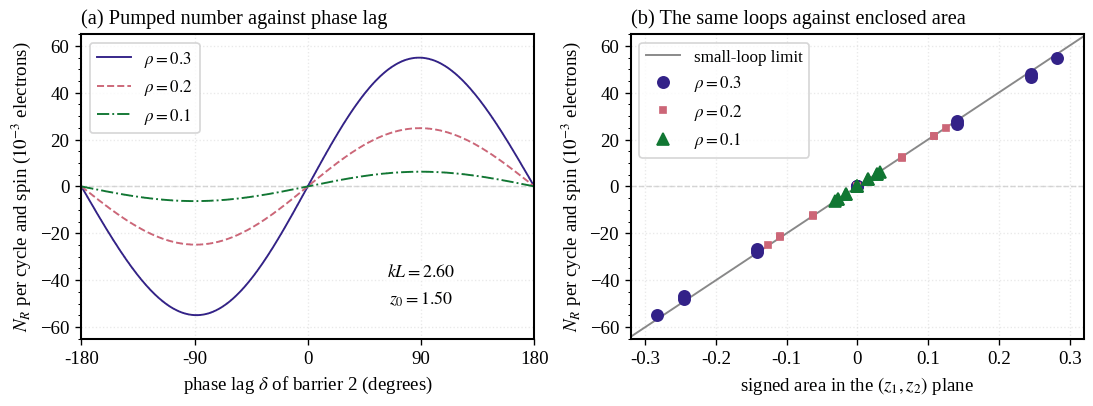

**Examiner:** Two thin barriers stand a distance $L$ apart in a wire, with no bias between its ends. What has been calculated?

**Student:** The electrons delivered into the right lead, $N_R$, when the barrier strengths oscillate slowly. The electrons are independent and phase-coherent, at zero temperature, with Fermi wave number $k$. The dimensionless strengths are $z_1=z_0+\rho\cos\theta$ and $z_2=z_0+\rho\cos(\theta-\delta)$, where $\theta$ advances by $2\pi$ per cycle.

**Examiner:** How do the three curves in (a) become nearly one line in (b)?

**Student:** Each cycle draws a closed loop in the $(z_1,z_2)$ plane, with signed area $\pi\rho^2\sin\delta$. Plotting against that area absorbs both the radius and the phase lag. So the area alone fixes the pumped number: two loops of equal area around the same centre must pump equally.

**Examiner:** Look at the blue mark near area 0.14 in (b). Compare its outline with that of the blue mark at the far right.

**Student:** The one at the far right is round. The one near 0.14 is taller than it is wide. It's two discs, one slightly above the other.

**Examiner:** Which loops are they?

**Student:** Half the maximum area means $\sin\delta=\tfrac12$, so the lags are 30° and 150°. At 30° the barriers move almost together, and the loop is an ellipse stretched along $z_1=z_2$. At 150° it is stretched across that line. The areas are equal, but the ellipses cover different ground. I must withdraw "area alone": each patch of the plane contributes with its own weight,

$$N_R=\frac1\pi\iint F\,dz_1\,dz_2 .$$

**Examiner:** Then what does the grey line tell you?

**Student:** A sufficiently small loop sees only the weight at its centre, so the slope of the line is $F(z_0,z_0)/\pi$. I take the line's height at area 0.3, restore the factor $10^{-3}$, divide by 0.3 and multiply by $\pi$. That gives $F\approx0.63$.

**Examiner:** Now stop the pump. Hold both barriers at $z_0=1.50$ and send in an electron at the Fermi energy. Estimate its transmission probability $T$. You may use the fact that a small change in one barrier alters each scattering amplitude in proportion to the waves at that barrier. For this pair, that leads to

$$F=2\sin\varphi\,[\cos\varphi+(z_1+z_2)\sin\varphi]\,T^2,\qquad \varphi=kL .$$

**Student:** With $\varphi=2.60$, $\sin\varphi=0.516$ and $\cos\varphi=-0.857$. The bracket is

$$-0.857+3.00\times0.516=0.691,$$

and the whole prefactor is $2\times0.516\times0.691=0.713$. Therefore

$$T\approx\sqrt{\frac{0.63}{0.713}}\approx0.94 .$$

**Examiner:** How badly would a poor reading of the slope hurt you?

**Student:** Only half as much, in relative terms, because of the square root. A slope wrong by 4% changes $T$ by about 2%.

**Examiner:** One such barrier by itself transmits $1/(1+z^2)$. Does your answer still please you?

**Student:** For $z=1.50$ that is $1/3.25\approx0.31$. One barrier reflects more than two thirds of the electrons, yet the pair lets through about 94%. Adding the second barrier has made the wire more transparent.

**Examiner:** By what mechanism?

**Student:** Interference. The waves reflected by the two barriers nearly cancel on the way back. For equal barriers the cancellation is complete at $z=-\cot\varphi$, which is $0.857/0.516\approx1.66$ here. Our centre at 1.50 lies close to that resonance.

**Examiner:** So what have you extracted from the slope of a pumping plot?

**Student:** The conductance of the stationary structure. Per spin it is $T e^2/h$, so about $0.94\,e^2/h$, obtained from electrons moved without any bias. It does rely on knowing $kL$ and $z_0$, and on this two-barrier model to connect $F$ with $T$.